THE METAL SURFACE SELECTION RULE AND THE RAIRS THIN-FILM FORMULA

1. Setting, conventions and result

In reflection–absorption infrared spectroscopy (RAIRS) we compare the reflectance of a metal carrying a thin film with that of the bare metal. We write R for the bare reflectance and ΔR for the change caused by the film, so a loss of reflected power has ΔR < 0.

The metal fills z < 0, the film fills 0 < z < d, and vacuum lies above. The interfaces are flat, and all media are linear, local and nonmagnetic. We use SI units and complex amplitudes with the time factor exp(−iωt), so absorption means a positive imaginary part of the permittivity. A plane wave of amplitude E₀ and vacuum wavelength λ arrives in the xz plane at an angle θ from the normal. We abbreviate

k = 2π/λ = ω/c₀,   s = sin θ,   c = cos θ,

where c₀ is the speed of light. Z₀ = μ₀c₀ is the impedance of vacuum. The light is p-polarised, with its electric field in the xz plane, unless we say otherwise.

The metal has the relative permittivity ε_m = n², where n is its complex refractive index and Im n > 0. A good conductor has |n| ≫ 1, and a perfect conductor is the limit |n| → ∞. A lossless metal has a real, negative ε_m, so that n = i|n|.

The film has the relative permittivity ε_t along the surface and ε_z along the normal. An isotropic film has ε_t = ε_z. We describe a single vibration by

ε_j = ε∞ + S_j/(ω_T² − ω² − iγω),   j = t or z.   (1)

Here ε∞ is a real background permittivity, S_j the strength in direction j, γ the damping rate and ω_T the transverse optical (TO) frequency.

Each of the two routes below leads to four statements.

(a) Selection rule. At the surface of a good conductor the tangential field is smaller than the normal field by a factor of about 1/(|n| sin θ). In the limit of a perfect conductor, and to first order in d, a vibration is seen through the normal component of its dipole alone.

(b) Thin-film formula. To first order in d, a film on a perfect conductor gives

ΔR/R = −(8πd/λ)(sin²θ/cos θ) Im(−1/ε_z).   (2)

(c) Band position. To first order in d, a film on a perfect conductor has its band at the longitudinal optical (LO) frequency ω_L, given by ω_L² = ω_T² + S_z/ε∞.

(d) Best angle. To first order in d, the band of a film on a good conductor with finite n is strongest at cos θ ≈ 1/|n|.

2. Route 1: solve Maxwell's equations across the layers

This route finds the reflected amplitude for any thickness and then expands it in d.

The field equations

All fields vary along the surface as exp(iksx). The magnetic field of p-polarised light points along y, and we define h = −Z₀H_y. With a prime for d/dz, the two curl equations become

h′ = −ikε_t E_x,   E_x′ = −ik(1 − s²/ε_z)h,   E_z = sh/ε_z.   (3)

They hold in vacuum with both permittivities equal to 1, and in the metal with both equal to ε_m. Since h and E_x are continuous at each interface, so is their ratio ζ = E_x/h, the surface impedance in units of Z₀.

In vacuum the incident wave has h proportional to exp(−ikcz), and (3) gives E_x = ch. The reflected wave has h proportional to exp(ikcz) and E_x = −ch. We define the reflection coefficient r as the ratio of reflected to incident h at the top surface. There h = E₀(1 + r) and E_x = E₀c(1 − r). Dividing one by the other and solving for r gives

r = (c − ζ)/(c + ζ),   (4)

with ζ taken at the top surface. The reflectance is |r|².

The bare metal and the selection rule

The solution that decays into the metal is h proportional to exp(−ikκz), with κ = √(ε_m − s²) and Im κ > 0. By (3) its impedance is

β = κ/ε_m = √(ε_m − s²)/ε_m.   (5)

For a good conductor κ ≈ n and β ≈ 1/n. The bare reflection coefficient is r_p = (c − β)/(c + β), and the fields just above the metal are

E_z = E₀s(1 + r_p) = 2E₀sc/(c + β),
E_x = E₀c(1 − r_p) = 2E₀cβ/(c + β).   (6)

Their ratio is |E_x/E_z| = |β|/s ≈ 1/(|n|s). For c ≫ |β| the normal field approaches 2E₀s, twice that of the incident wave.

For light polarised along y, both E_y and E_y′ are continuous. With r_s as the ratio of reflected to incident E_y, this gives c(1 − r_s) = κ(1 + r_s). The surface field is then E_y = E₀(1 + r_s) = 2E₀c/(c + κ) ≈ 2E₀c/n. Both tangential components thus vanish at the surface as |n| → ∞. To first order in d, it is this surface field that drives the film. A vibration couples to light through the scalar product of its dipole with the field, so its normal component is what remains. This is statement (a).

Adding the film

Inside the film, (3) gives h″ = −k²p²h with p² = ε_t(1 − s²/ε_z). The solution that has the impedance β at z = 0 is

h(z) = h(0)[cos(kpz) − i(ε_t/p)β sin(kpz)],
E_x(z) = h(0)[β cos(kpz) − i(p/ε_t) sin(kpz)].

At the top of the film, therefore,

ζ = [β − i(p/ε_t) tan(kpd)]/[1 − iβ(ε_t/p) tan(kpd)].   (7)

This expression is even in p, so the sign of the root does not matter. We call (4) together with (7) the full solution.

First order in the thickness

Replace tan(kpd) by kpd and expand the denominator of (7). The film shifts the impedance from β by

δζ = −ikdX,   X = 1 − s²/ε_z − ε_t β².

From (4), the derivative of ln r with respect to ζ is −2c/(c² − ζ²). Hence

δ(ln r) = 2ikdGX,   G = c/(c² − β²).

These expansions require

kd|p| ≪ 1,   kd|ε_t β| ≪ 1,   kd|X| ≪ |c ± β|.   (8)

The reflectance is |r|², so ΔR/R = 2 Re δ(ln r) = −4kd Im(GX). Using s² + c² = 1, we split X as

X = (c² − β²) + s²(1 − 1/ε_z) − β²(ε_t − 1).

The first bracket contributes the real number c to GX and drops out of the imaginary part. What is left is

ΔR/R = −4kd Im{G[s²(1 − 1/ε_z) − β²(ε_t − 1)]}.   (9)

We call the two parts of the square bracket the normal term and the tangential term. Both vanish for a film made of vacuum. The tangential term carries the factor β² ≈ 1/n², which is the selection rule expressed in intensities.

Now let β → 0 at fixed θ. The tangential term disappears and G becomes the real number 1/c. Since 4k = 8π/λ and Im(1 − 1/ε_z) = Im(−1/ε_z), equation (9) turns into (2). This is statement (b).

The band position

Put (1) over a common denominator:

ε_z = ε∞(ω_L² − ω² − iγω)/(ω_T² − ω² − iγω),   ω_L² = ω_T² + S_z/ε∞.

Inverting it gives

1 − 1/ε_z = 1 − 1/ε∞ + (S_z/ε∞²)/(ω_L² − ω² − iγω).   (10)

The factor k in (2) is proportional to ω, so the band shape on a perfect conductor is

ω Im(−1/ε_z) = (S_z/ε∞²) γ/(y² + γ²),   y = (ω_L² − ω²)/ω.

It peaks at y = 0, that is, at ω = ω_L. This is statement (c). The depth of the band at its peak is

D = 4d(s²/c) S_z/(c₀ε∞²γ).   (11)

The tangential term of (9) contains ε_t itself and resonates at ω_T. Comparing (1) with (10) at a common value of β, its resonance is weaker than the normal one by the factor (|β|ε∞/s)² S_t/S_z.

The best angle

Take G as constant across the band. By (10), the resonant part of the normal term contributes to ΔR/R in proportion to s² Im[G/(y − iγ)]. As y runs over the real axis, 1/(y − iγ) traces a circle of diameter 1/γ in the complex plane. Multiplication by G rotates this circle and scales it by |G|. The rotation makes the line asymmetric when G is complex, but the swing of the signal from its minimum to its maximum is set by the diameter. The swing is therefore proportional to s²|G|, and we use it as the measure of band strength.

From the definition of G,

1/|G|² = c² + |β|⁴/c² − 2 Re(β²).   (12)

Near grazing incidence we set s = 1, which also makes β independent of the angle. The first two terms of (12) have a fixed product, so their sum is least when they are equal. The strongest band occurs at

cos θ = |β| ≈ 1/|n|.   (13)

For a good conductor this angle is indeed close to grazing, as we supposed. This is statement (d). The maximum of |G| is 1/(2|Im β|). At still smaller c, G approaches −c/β² and goes to zero, so the finite conductivity removes the divergence that (2) has at θ = π/2.

3. Route 2: follow the energy

This route solves no wave equation in the film. It finds the field at the bare surface, lets that field drive the vibrations, and counts the power they dissipate.

Images and the selection rule

Above a perfect conductor, the field is that of the actual sources together with their images. A charge at height z has an opposite image charge at −z. Applying this to both ends of a dipole shows that the moment (μ_x, μ_y, μ_z) has the image (−μ_x, −μ_y, μ_z). A vibrating dipole at a height much less than λ therefore acts, with its image, as a single dipole (0, 0, 2μ_z). Its tangential components cancel.

The same construction applies to the distant source of the beam. On the plane z = 0, the image source cancels the tangential field of the actual source and doubles its normal field. The incident wave has the normal component E₀s, so at the surface

E_z = 2E₀s,   E_x = E_y = 0.   (14)

For a good conductor with finite n, the wave in the metal has the wave number kn, while its component along the surface is fixed at ks. For |n| ≫ 1 it travels along the normal. As in any plane wave in a medium of index n, its electric field is Z₀/n times its magnetic field. Tangential fields are continuous, so the same ratio holds just outside the metal. This is the Leontovich boundary condition, and it applies to either polarisation.

Write the incident field at the surface as E₀(c, 0, s) and the reflected field as E₁(−c, 0, s). Both waves have their magnetic field along −y, with the total amplitude (E₀ + E₁)/Z₀. The boundary condition reads c(E₀ − E₁) = (E₀ + E₁)/n, which gives E₀ + E₁ = 2E₀c/(c + 1/n). Hence

E_z = 2E₀sc/(c + 1/n),   E_x = E_z/(ns).   (15)

This is statement (a), and it reduces to (14) as |n| → ∞.

Driving the vibrations

Fill the film with N oscillators per unit volume, each of effective charge Q and reduced mass m, in a background of permittivity ε∞. Let w be the amplitude of their displacement along z, and let E_f be the macroscopic normal field inside the film. With the natural frequency ω_T and a friction force of −mγ times the velocity, Newton's law is

m(ω_T² − ω² − iγω)w = QE_f.   (16)

We take the field just outside the film to be the bare-metal field E_z, and the field inside to be uniform across the thickness. The normal component of the electric displacement is continuous, so

ε₀ε∞E_f + NQw = ε₀E_z.

The term NQw is the polarisation of the oscillators. It puts opposite charges on the two faces of the film, and their field pulls the oscillators back. Eliminating E_f gives

m(ω_L² − ω² − iγω)w = QE_z/ε∞,   ω_L² = ω_T² + NQ²/(ε₀ε∞m).   (17)

By (16), the polarisation NQw corresponds to a permittivity of the form (1) with S_z = NQ²/(ε₀m). The shifted frequency in (17) is thus the LO frequency, and the shift comes from the restoring force of the surface charges. A displacement along the film puts no charge on its faces. It is driven directly by E_x, which is continuous, and it resonates at ω_T.

The dissipated power

Friction takes the mean power ½mγω²|w|² from each oscillator, and there are Nd oscillators per unit area. With (17), the power lost per unit area is

P_z = ½ε₀d|E_z|² (S_z/ε∞²) γ/[γ² + (ω_L² − ω²)²/ω²].

At fixed E_z it is greatest at ω = ω_L, which is statement (c).

To express this power through the permittivity, use (16) for w instead. That gives P_z = ½ε₀ωd|E_f|² Im ε_z. Now E_f = E_z/ε_z and Im ε_z/|ε_z|² = Im(−1/ε_z). Treating the tangential oscillators in the same way, with the driving field E_x, we obtain

P_z = ½ε₀ωd|E_z|² Im(−1/ε_z),   P_t = ½ε₀ωd|E_x|² Im ε_t.   (18)

The energy balance

The incident beam has the intensity ½ε₀c₀E₀². A unit area of surface intercepts a cross-section cos θ of the beam, so it receives the power ½ε₀c₀E₀²c. The fraction absorbed in the film is

A = (kd/c)[|E_z/E₀|² Im(−1/ε_z) + |E_x/E₀|² Im ε_t].   (19)

A perfect conductor neither absorbs nor transmits. Its bare reflectance is 1, and by Poynting's theorem any power absorbed in the film is missing from the reflected beam. Thus ΔR/R = −A. Inserting (14) gives

ΔR/R = −4kd(s²/c) Im(−1/ε_z),

which is (2), statement (b). Each factor now has a meaning. The 4s² is the square of the doubled normal field, the 1/c is the spreading of the beam over the surface, and Im(−1/ε_z) is the absorption of a film screened by its own surface charges.

The best angle

For finite n, insert (15) into (19):

A = 4kd [c/|c + 1/n|²] [s² Im(−1/ε_z) + Im ε_t/|n|²].   (20)

Near grazing incidence we set s = 1, and the dependence on angle lies in the first square bracket. Its reciprocal is

|c + 1/n|²/c = c + 1/(|n|²c) + 2 Re(1/n).

The derivative with respect to c vanishes at c = 1/|n|, where the reciprocal is least and the film absorbs most. At larger c the beam spreads over less film, and at smaller c the reflected wave increasingly cancels the incident one, as (15) shows. On a lossless metal ΔR/R = −A still holds, so this is statement (d) for the reflectance. On an absorbing metal it is statement (d) for the power absorbed in the film.

4. What each route assumes

Both routes assume a plane wave arriving from vacuum, flat interfaces, a semi-infinite metal and a laterally uniform film with a linear, local response. Lateral uniformity confines the reflected power to the specular beam. Both take the film's optical axis along the normal. For the dipole rule in (a), and for statements (b) and (c), both work to first order in d on a perfect conductor. For statement (c), both use one damped oscillator on a constant background, with ω_T defined as its resonance in the macroscopic field. For statement (d), both need |n| ≫ 1 and a film thin enough for the first order in d to hold at cos θ ≈ 1/|n|.

Route 1 adds no premise up to the full solution (4) and (7), which holds for any thickness and for an absorbing metal. Its first-order result (9) needs the inequalities (8). Equation (2) then needs the limit β → 0 at fixed angle. In that limit the last inequality in (8) becomes kd|1 − s²/ε_z| ≪ cos θ, so the condition on the thickness tightens towards grazing incidence. The discussion of the swing also takes G as constant across the band.

Route 2 assumes a good conductor from the start, through the image construction or the Leontovich condition. It assumes that the film leaves the outside field unchanged and that the inside field is uniform, which makes the result first order in d. To pass from the absorbed power to the reflectance, it assumes that the metal absorbs nothing. Being a balance of powers, it does not give the phase shift that the film causes in the reflected wave.

The routes can be compared where their premises overlap. For a lossless good conductor, β = −i/|n|, and G = c/(c² + 1/|n|²) is real. Equation (9) then gives ΔR/R = −A with A from (20), including the tangential term.

For an absorbing metal, the balance of powers also contains the metal's absorption, which the film changes. At ω_L the resonant part of (10) is purely imaginary. The depth of the normal band in (9) then carries the factor Re G, whereas (20) carries c/|c + β|², with β standing for 1/n. Their quotient is

(band depth)/A = Re[(c + β*)/(c − β)],   (21)

where the star denotes the complex conjugate. It equals 1 for imaginary β and tends to 1 for |β| ≪ c.

5. Two films on a model wiring metal

All material parameters in this section are assumed, and the results belong to the model.

The metal

We quote frequencies and damping rates as wavenumbers, dividing each by 2πc₀, and strengths S in cm⁻², dividing by (2πc₀)². The wiring metal has the Drude permittivity ε_m = 1 − ω_p²/(ω² + iΓω), with an assumed plasma frequency ω_p of 70000 cm⁻¹ and an assumed damping Γ of 400 cm⁻¹. The angle of incidence is 80°.

At 2900 cm⁻¹ this metal has |n| = 24.0. Equation (6) gives |E_z| = 1.89E₀ and |E_x| = 0.0798E₀, and light polarised along y gives |E_y| = 0.0144E₀. The depth of a normal band is 0.946 times the perfect-conductor value, this factor being c Re G. The quotient (21) is 1.03.

The rule cos θ = 1/|n| puts the best angle at 87.61°. Maximising s²|G| numerically, with the angle dependence of s and β kept, gives 87.62°.

The angle of incidence θ is varied in the plot, which shows the first-order band strength s²|G| on a logarithmic scale for this metal at 2900 cm⁻¹, together with its perfect-conductor limit s²/c. The two curves stay close up to about 80° and then part. The perfect-conductor value diverges towards grazing incidence, whereas on the Drude metal the strength peaks at about 12 near cos θ = 1/|n| and then falls towards zero.

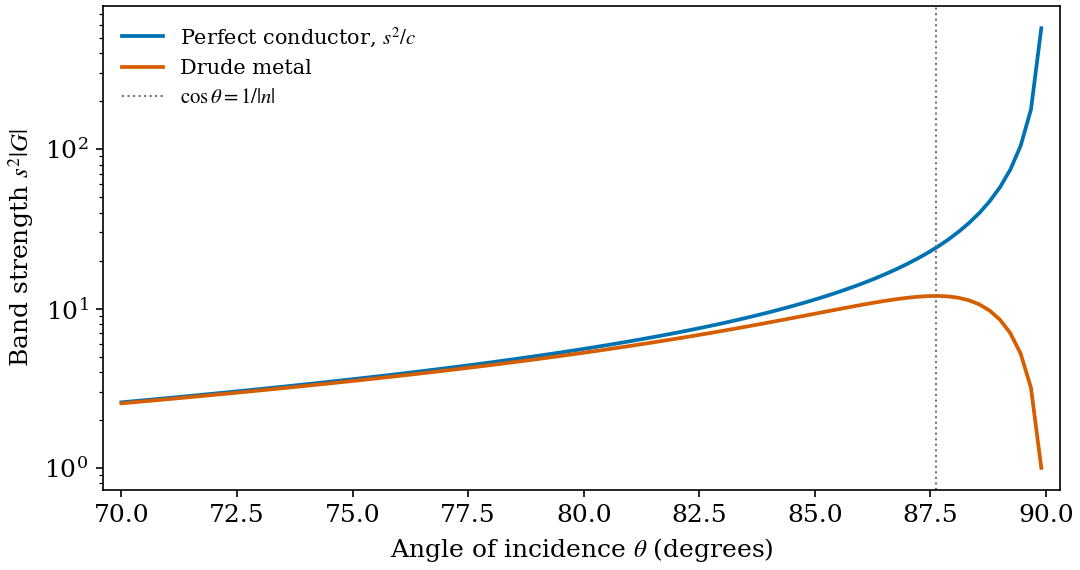

An oxide layer

Take an isotropic model oxide with an assumed thickness of 2 nm. We assume ε∞ = 2, a static permittivity ε(0) = 3, a TO frequency of 1000 cm⁻¹ and a damping of 100 cm⁻¹. Setting ω = 0 in (1) gives S = [ε(0) − ε∞]ω_T², so ω_L = ω_T√(ε(0)/ε∞), or 1225 cm⁻¹. The values of −ΔR/R are:

Perfect conductor, equation (2): 0.270 % at TO and 7.02 % at LO.
Drude metal, first order, equation (9): 0.267 % at TO and 6.94 % at LO.
Drude metal, full solution: 0.266 % at TO and 6.70 % at LO.

In the full solution the signal at the LO frequency is 25 times that at the TO frequency, although ω Im ε of the oxide peaks at the TO frequency.

An alkanethiolate blocking layer and its CH₂ tilt analysis

Model a monolayer on the same metal as rigid all-trans alkyl chains, anchored through sulfur and distributed at random in azimuth. Treat each CH₂ stretch as an independent oscillator. The dipole of the symmetric stretch (+) lies in the plane of the carbon backbone, perpendicular to the chain axis. The dipole of the antisymmetric stretch (−) is perpendicular to that plane.

Start with an upright chain whose symmetric dipole points along x and whose antisymmetric dipole points along y. Twist it about its own axis by ψ, then tilt it about y by α. The two unit dipoles acquire normal components u₊ and u₋ with

u₊² = sin²α cos²ψ,   u₋² = sin²α sin²ψ.

A dipole's projection enters the strength twice, once in the driving force and once in the polarisation it produces. For random orientations the mean of u² is 1/3. If S_iso is the strength in an isotropic film of the same density, the oriented film has

S_z = 3u²S_iso,   S_t = (3/2)(1 − u²)S_iso.

Let ρ be the depth of a band in the monolayer divided by its depth in an isotropic film with the same d, density, ε∞ and γ, on the same metal at the same angle. We treat the two bands as isolated and keep the normal term of (9). Each depth is then proportional to S_z, as in (11), and the factor Re G cancels from the ratio. Thus ρ₊ = 3u₊² and ρ₋ = 3u₋², and

sin²α = (ρ₊ + ρ₋)/3,   tan²ψ = ρ₋/ρ₊.   (22)

One band cannot separate tilt from twist, but the pair fixes both angles within the range 0 to π/2. For upright chains, both bands vanish from the normal term. If the chains have a spread of tilts, the first relation gives the mean of sin²α.

To test (22), we generate band depths from the full solution and invert them. We keep the thickness and ε∞ of the oxide layer. We assume symmetric and antisymmetric frequencies of 2850 and 2920 cm⁻¹, isotropic strengths of 20000 and 30000 cm⁻², a common damping of 15 cm⁻¹, a tilt of 30° and a twist of 50°. Both oscillator terms are added to ε∞ in (1). Each depth is read at the LO frequency that the band would have alone in that film, from a baseline computed with both strengths set to zero.

Symmetric stretch: depth 0.279 % in the monolayer and 0.835 % in the isotropic film, so ρ₊ = 0.334.
Antisymmetric stretch: depth 0.604 % in the monolayer and 1.39 % in the isotropic film, so ρ₋ = 0.433.

Equation (22) returns α = 30.4° and ψ = 48.7°. The full solution includes the overlap of the bands, the tangential field and all orders in d. For this model with the assumed tilt and twist, the selection-rule analysis nevertheless recovers the tilt to within 1° and the twist to within 2°.